# What it costs to remove the coincidence points

## Where the removal enters

**Student:** The derivation of exchange statistics begins by deleting every configuration in which two particles coincide. But a symmetric wave function of the two electrons in Li⁺ need not vanish there. Why may I delete points at which the wave function isn't zero?

**Lecturer:** That step assumes that the points can be removed without taking any weight from the path integral. First see what the removal is used for. Take $N\ge2$ identical particles in $\mathbb R^d$, $d\ge2$, with a one-component wave function, and call the coincidence set $\Delta$. Once $\Delta$ is gone, every permutation other than the identity moves every configuration. The labelled space $\mathbb R^{dN}\setminus\Delta$ is then a covering space of the space of unordered configurations,

$$Q=(\mathbb R^{dN}\setminus\Delta)/S_N .$$

Paths in $Q$ with given ends fall into homotopy classes. After we fix a reference path from a base point to each point, the classes are labelled by elements $\gamma$ of $\pi_1(Q)$, and the kernel is

$$K=\sum_{\gamma}\chi(\gamma)\,K_\gamma , \tag{1}$$

where $K_\gamma$ is the path integral over one class. Joining two paths multiplies their classes, so the composition law of the kernel asks for $\chi(\gamma\gamma')=\chi(\gamma)\chi(\gamma')$. Conservation of probability asks for $|\chi|=1$. The weights form a one-dimensional character of $\pi_1(Q)$.

**Student:** So far the dimension has played no part.

**Lecturer:** It enters through the group, which is generated by the exchanges $\sigma_1,\dots,\sigma_{N-1}$ of neighbouring particles, taken counterclockwise in two dimensions. Exchanges with no particle in common commute, and adjacent ones obey

$$\sigma_i\sigma_{i+1}\sigma_i=\sigma_{i+1}\sigma_i\sigma_{i+1}.$$

The weights are numbers, so this relation forces $\chi(\sigma_i)=\chi(\sigma_{i+1})=e^{i\theta}$, one common phase. On the plane there are no further relations: the group is the braid group $B_N$ and $\theta$ is arbitrary. On a sphere the loop $\sigma_1\cdots\sigma_{N-1}\sigma_{N-1}\cdots\sigma_1$, which takes one particle around all the others, contracts over the far side. For spinless particles this gives $(2N-2)\theta=0 \bmod 2\pi$.

For $d\ge3$ the codimension $d$ of $\Delta$ exceeds the dimension of a disc, so a disc spanning any loop can be pushed off $\Delta$. The labelled space is simply connected and $\pi_1(Q)=S_N$. Now $\sigma_i^2=1$, hence $e^{i\theta}=\pm1$, and the weight of a permutation $P$ is $+1$ or $\operatorname{sgn}P$.

**Student:** Then drop the assumption in the obvious way and put the points back.

**Lecturer:** Take two particles, with relative coordinate $\mathbf r=\mathbf r_1-\mathbf r_2$ and with $\mathbf r$ identified with $-\mathbf r$. If the origin is included, the scaling $\mathbf r\to\lambda\mathbf r$, with $\lambda$ running from 1 to 0, shrinks every loop to a point, the exchange included. There is one class, and (1) has nothing to attach a sign to.

So we keep the removal and drop the premise that it is free of cost. Replace the deleted point by a hole of radius $a$. Discard every path on which $r=|\mathbf r|$ reaches $a$, and leave the weight of the other paths as it was. If the kernel returns to the one without a hole as $a\to0$, the removal is justified, and the leading term in $a$ is the first correction.

## The two-electron kernel with a hole

**Student:** A hole of finite size might change the statistics itself.

**Lecturer:** In three dimensions the region $r>a$ can be deformed radially onto a sphere, and so can the space with just its origin removed. With opposite points identified, the sphere is the projective plane, whose fundamental group is $S_2$. The two characters therefore survive for every $a$, and (1) becomes

$$K_\pm(x,x';\tau)=K_a(x,x';\tau)\pm K_a(Px,x';\tau). \tag{2}$$

Here $x=(\mathbf r_1,\mathbf r_2)$, $P$ exchanges the electrons, and each unordered configuration is counted once. The labelled kernel $K_a$ is the matrix element of $e^{-\tau H}$ at imaginary time $\tau$, with the wave function required to vanish at $r=a$.

I use atomic units, with lengths in Bohr radii $a_0$ and energies in hartrees $E_h$. For a fixed nucleus of charge $Z$ and nonrelativistic electrons with centre of mass $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$,

$$H=-\nabla_{\mathbf r}^2-\tfrac14\nabla_{\mathbf R}^2-\frac Z{r_1}-\frac Z{r_2}+\frac1r , \tag{3}$$

and the volume element is $d^3R\,d^3r$. Both $H$ and the hole are unchanged by $P$, so no value of $a$ mixes symmetric and antisymmetric states.

**Student:** Electrons are fermions. Why do you keep both signs?

**Lecturer:** Topology allows both and does not choose. I take it as a premise that the complete state, space and spin together, is antisymmetric. Since (3) contains no spin, the antisymmetric spin singlet propagates with the spatial kernel $K_+$, and the symmetric triplet with $K_-$. The hole leaves these signs alone, and its whole effect lies in $K_a$.

## The weight of the discarded paths

**Student:** I suppose you will say that a point has no volume. But a path is a rough curve, and it might find a set of zero volume with finite probability.

**Lecturer:** Then we compute the probability. Switch off the potentials and follow the relative motion, whose kernel without a hole is

$$K_{\rm free}(\mathbf r,\mathbf r';\tau)=(4\pi\tau)^{-3/2}e^{-|\mathbf r-\mathbf r'|^2/4\tau}.$$

Let $\bar K_a$ be the relative kernel with the hole, averaged over the direction of $\mathbf r$. The product $r\bar K_a$ obeys the one-dimensional diffusion equation $\partial_\tau(r\bar K_a)=\partial_r^2(r\bar K_a)$. It starts from $\delta(r-r')/4\pi r'$ and vanishes at $r=a$. An image source at $2a-r'$ meets the boundary condition:

$$\bar K_a=\frac{g(r-r')-g(r+r'-2a)}{4\pi rr'},\qquad g(y)=\frac{e^{-y^2/4\tau}}{\sqrt{4\pi\tau}} . \tag{4}$$

The surviving weight is $\int_a^\infty4\pi r^2\bar K_a\,dr$. Put $y=r-a$ and $y'=r'-a$. Over $y>0$ the difference $g(y-y')-g(y+y')$ has the integral $\operatorname{erf}(y'/2\sqrt\tau)$ and the first moment $y'$. The surviving weight is thus $[y'+a\operatorname{erf}(y'/2\sqrt\tau)]/r'$, and the discarded fraction is

$$W=\frac a{r'}\operatorname{erfc}\frac{r'-a}{2\sqrt\tau}\le\frac a{r'} . \tag{5}$$

This goes to zero with $a$, so the paths that hit the point itself have zero weight. They still have zero weight when each path is multiplied by the Feynman–Kac factor that contains the potentials. That answers your first question: the wave function may be nonzero at a point that almost no path visits.

**Student:** But (5) is linear in $a$. The volume you removed goes as $a^3$.

**Lecturer:** A path is discarded if it touches the hole at any time, so the loss is not confined to end points inside the hole. At long times (5) leaves the surviving fraction $1-a/r'$, a depletion that reaches far outside. Expand (4) at fixed $r$, $r'$ and $\tau$, using $g'(y)=-yg(y)/2\tau$. The term of first order is

$$\delta\bar K=-a\,\frac{r+r'}{rr'}\,\frac{e^{-(r+r')^2/4\tau}}{(4\pi\tau)^{3/2}} .$$

It can be rewritten as

$$\delta\bar K=-4\pi a\int_0^\tau ds\,K_{\rm free}(\mathbf r,0;\tau-s)\,K_{\rm free}(0,\mathbf r';s). \tag{6}$$

To check this, take the Laplace transform in $\tau$ with variable $\kappa^2$. The kernel $K_{\rm free}(\mathbf r,0;\tau)$ becomes $e^{-\kappa r}/4\pi r$, and both forms of $\delta\bar K$ become $-a\,e^{-\kappa(r+r')}/4\pi rr'$.

Equation (6) describes free motion to the origin, one event there, and free motion away from it. It is the first Born term of a potential $4\pi a\,\delta^3(\mathbf r)$. Since it is unchanged by $\mathbf r\to-\mathbf r$, it appears twice in $K_+$ and cancels in $K_-$.

## The shift of a bound level

**Student:** That was for free particles, and it gave nothing for the antisymmetric kernel. I want the ion, with both signs.

**Lecturer:** At long times $K_\pm$ behaves as $e^{-\tau E}$, with $E$ the lowest energy of that symmetry, so we need the shift of this level. Assume that it is bound and nondegenerate within its symmetry. Let $\psi$ be its real eigenfunction without the hole, normalised over the whole labelled space. Let $\psi_a$ and $E_a$ be the eigenfunction and energy with the hole.

Integrate $\psi H\psi_a-\psi_aH\psi$ over $r>a$. The potentials cancel. The term in $\nabla_{\mathbf R}^2$ integrates to zero, because the boundary does not depend on $\mathbf R$. Green's identity turns the term in $\nabla_{\mathbf r}^2$ into an integral over the surface of the hole, where $\psi_a=0$:

$$(E_a-E)\int_{r>a}\psi\,\psi_a\,d^3R\,d^3r=\int d^3R\oint_{r=a}\psi\,\frac{\partial\psi_a}{\partial r}\,dS . \tag{7}$$

As $a\to0$ the overlap on the left tends to 1.

**Student:** The right side still contains $\psi_a$, which you don't know.

**Lecturer:** We need it near the hole. Put $\mathbf r=a\boldsymbol\xi$ at fixed $\mathbf R\ne0$. The relative Laplacian is then of order $a^{-2}$, the repulsion of order $a^{-1}$, and the other terms of order 1. For $Za\ll1$ the leading equation near the hole is Laplace's equation in $\mathbf r$.

Let $l$ be the lowest relative angular momentum present in $\psi$ at small $r$. With real orthonormal spherical harmonics,

$$\psi\simeq\sum_m f_m(\mathbf R)\,r^l\,Y_{lm}(\hat{\mathbf r}).$$

The solution of Laplace's equation that vanishes at $r=a$ and joins this for $r\gg a$ is

$$\psi_a\simeq\sum_m f_m(\mathbf R)\left(r^l-\frac{a^{2l+1}}{r^{l+1}}\right)Y_{lm}(\hat{\mathbf r}).$$

The bracket has the slope $(2l+1)a^{l-1}$ at the surface. Multiplying by $a^l$ from $\psi$ and by $a^2$ from the area, we get

$$E_a-E\simeq(2l+1)\,a^{2l+1}\sum_m\int f_m^2\,d^3R .$$

Exchange multiplies $Y_{lm}$ by $(-1)^l$. The symmetric state therefore starts at $l=0$, with $f_0^2=4\pi\,\psi(\mathbf R,\mathbf r=0)^2$. The antisymmetric state starts at $l=1$, where $\psi\simeq\mathbf r\cdot\mathbf G(\mathbf R)$, with $\mathbf G=\nabla_{\mathbf r}\psi$ at $\mathbf r=0$, and $\sum_mf_m^2=4\pi|\mathbf G|^2/3$. The first corrections are

$$\Delta E_+=C_+\,a,\qquad C_+=4\pi\int\psi(\mathbf R,\mathbf r=0)^2\,d^3R , \tag{8}$$

$$\Delta E_-=C_-\,a^3,\qquad C_-=4\pi\int|\mathbf G(\mathbf R)|^2\,d^3R . \tag{9}$$

Both levels rise. Equation (8) is the expectation value of $4\pi a\,\delta^3(\mathbf r)$, in agreement with the path calculation (6).

**Student:** I don't like losing the repulsion. It diverges at the very place where you do the matching.

**Lecturer:** Keep it, then, in the local problem for $l=0$. The function $r\psi$ obeys $-u''+u/r=0$, which has the solutions

$$u=\sqrt r\,I_1(2\sqrt r),\qquad v=2\sqrt r\,\mathcal K_1(2\sqrt r),$$

where $I_1$ and $\mathcal K_1$ are the modified Bessel functions of the first and second kind. At small $r$ we have $u\simeq r$ and $v\to1$, and their Wronskian is $u'v-uv'=1$.

The combination that vanishes at the hole is $u(r)-v(r)\,u(a)/v(a)$, and by the Wronskian its slope there is $1/v(a)$. The surface integral in (7) becomes $4\pi\,\psi(\mathbf R,\mathbf r=0)^2\,u(a)/v(a)$. In this local problem the repulsion multiplies (8) by

$$\eta(a)=\frac{u(a)}{a\,v(a)}, \tag{10}$$

which tends to 1 as $a\to0$. At first order in $a$ the repulsion acts through the value of $\psi$ at coincidence, and (8) already contains that value.

## The size in H⁻ and Li⁺

**Student:** Powers of $a$ don't tell me the size. I need $C_+$ and $C_-$, and for those you need a wave function.

**Lecturer:** As a model, take one family of trial functions for both symmetries:

$$\psi_\pm=\frac{\phi_p(r_1)\phi_q(r_2)\pm\phi_q(r_1)\phi_p(r_2)}{\sqrt{2(1\pm S^2)}},\qquad \phi_p(r)=\sqrt{\frac{p^3}\pi}\,e^{-pr}.$$

Write $k=(p+q)/2$ and $w=pq/k^2$, with $0<w<1$. The overlap of the two orbitals is $S=w^{3/2}$.

The kinetic energy has the diagonal elements $p^2/2$ and $q^2/2$ and the cross element $pqS/2$. The inverse distance from the nucleus has the elements $p$, $q$ and $kS$. The direct repulsion integral is $kw(4+w)/8$, and the exchange integral is $5kw^3/8$. Together they give $E=k^2T_\pm+kU_\pm$, with

$$T_\pm=\frac{2-w\pm w^4}{1\pm w^3},\qquad U_\pm=-2Z+\frac{w(4+w)\pm5w^3}{8(1\pm w^3)} .$$

The minimum over $k$ lies at $k=-U_\pm/2T_\pm$ and equals $-U_\pm^2/4T_\pm$. We minimise that numerically over $w$.

For the coefficients we need one more integral,

$$\int\phi_p^2\,\phi_q^2\,d^3R=\frac{k^3w^3}{8\pi}.$$

At coincidence the numerator of $\psi_+$ is $2\phi_p\phi_q$. The numerator of $\psi_-$ vanishes there, and its gradient with respect to $\mathbf r$ is

$$\phi_q\nabla\phi_p-\phi_p\nabla\phi_q=(q-p)\,\phi_p\phi_q\,\hat{\mathbf R}.$$

With $(p-q)^2=4k^2(1-w)$, equations (8) and (9) give

$$C_+=\frac{k^3w^3}{1+w^3},\qquad C_-=\frac{k^5w^3}{1+w+w^2} . \tag{11}$$

For H⁻, with $Z=1$, and Li⁺, with $Z=3$, the results in atomic units are these.

| Ion and spatial symmetry | $w$ | $k$ | $E$ | $C_\pm$ |
|---|---|---|---|---|
| H⁻, symmetric | 0.673 | 0.661 | −0.5133 | 0.0676 |
| Li⁺, symmetric | 0.949 | 2.69 | −7.249 | 8.94 |
| Li⁺, antisymmetric | 0.566 | 1.77 | −5.072 | 1.65 |

Each energy lies below $-Z^2/2$, the threshold for removing one electron. By the variational principle each of the three cases has a bound level, as (7) requires.

**Student:** Your trial functions contain no dependence on the distance between the electrons beyond what comes through $r_1$ and $r_2$. Yet you evaluate them at zero distance. And nothing in (3) tells you what $a$ is.

**Lecturer:** That is why the numbers are the model's. Equations (8) and (9) were derived for eigenfunctions, so the powers $a$ and $a^3$ do not rest on the trial functions. The values of $C_\pm$ do, and the variational bound applies to $E$, not to them.

The radius is an assumed parameter of the model. I take two assumed values, 1 fm and 100 fm. For the larger one $Za/a_0$ is 0.00567, and the local factor (10) is 1.013. With units restored, the shifts are $C_+(a/a_0)E_h$ and $C_-(a/a_0)^3E_h$.

| Ion and spatial symmetry | Shift at 1 fm (eV) | Shift at 100 fm (eV) |
|---|---|---|
| H⁻, symmetric | 3.48 × 10⁻⁵ | 0.00348 |
| Li⁺, symmetric | 0.00460 | 0.460 |
| Li⁺, antisymmetric | 3.03 × 10⁻¹³ | 3.03 × 10⁻⁷ |

**Student:** The two Li⁺ rows have the same nucleus and the same hole. Can the sign in (2) make that much difference?

**Lecturer:** The minus sign makes the kernel vanish at $\mathbf r=0$ before any hole is cut, so the hole removes a region where the amplitude is already of order $a$. The ratio of the two shifts is

$$\frac{\Delta E_-}{\Delta E_+}=\frac{C_-}{C_+}\left(\frac a{a_0}\right)^2,$$

which is 6.59 × 10⁻¹¹ at the smaller radius and 6.59 × 10⁻⁷ at the larger. The symmetric shift in H⁻ is smaller than that in Li⁺ by a factor of 132. Of this, a factor of 67.1 comes from $k^3$ in (11), that is, from the larger size of the negative ion.

**Student:** Then compare the shifts with the energies that they would alter.

**Lecturer:** In the model the lowest singlet and triplet of Li⁺ are 59.2 eV apart. The hole raises the singlet more than the triplet, and at 1 fm it narrows the gap by the fraction 7.76 × 10⁻⁵.

The model binds the second electron of H⁻ by 0.362 eV. The hole does not move the threshold, where one electron is infinitely far from the other, so the shift comes straight off the binding energy. The fraction lost is 9.60 × 10⁻⁵ at 1 fm and 0.00960 at 100 fm.

You can also invert (8). To keep the singlet level of Li⁺ within 0.001 meV of its value without a hole, the model needs a radius below 2.18 × 10⁻⁴ fm.

How large may the hole be before each level moves by more than this tolerance? The plot shows the shifts (8) and (9) against $a$ on logarithmic axes, with $C_\pm$ held at the model's values, so the two symmetric levels give parallel lines of slope 1 and the antisymmetric level a line of slope 3. The Li⁺ singlet reaches 0.001 meV first and H⁻ at a radius 132 times larger, while the Li⁺ triplet is still below the tolerance at 100 fm.

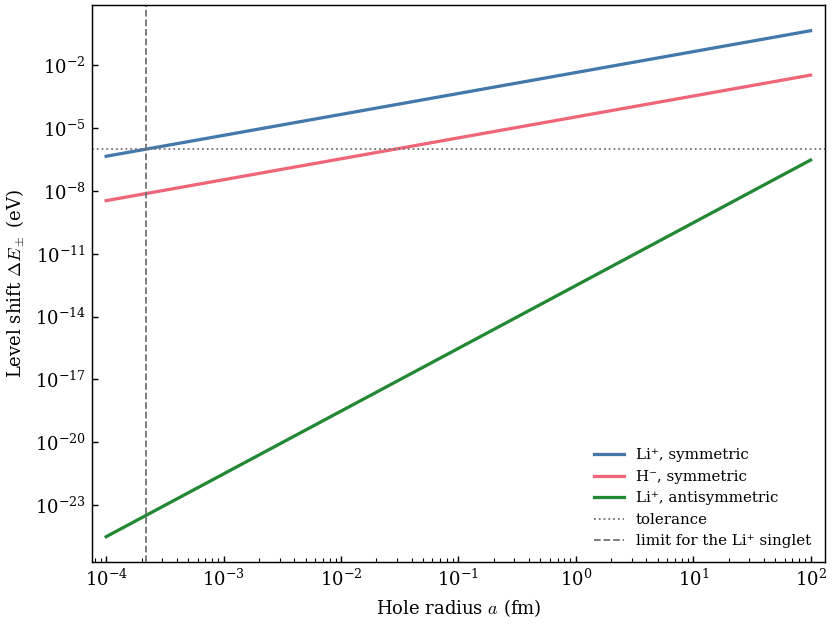

**Student:** So the phases in (1) get no correction, and what changes is the weight of the paths within each class.

**Lecturer:** Yes. For two electrons in three dimensions the characters stay $+1$ and $\operatorname{sgn}P$ at every radius. The symmetric level rises as $a$ and the antisymmetric level as $a^3$, and both shifts vanish when the hole shrinks to a point. The shifts (8) and (9) hold for the spin-independent Hamiltonian (3), a bound level that is nondegenerate within its symmetry, $Za\ll a_0$, and a hole that discards the paths touching it without reweighting the rest.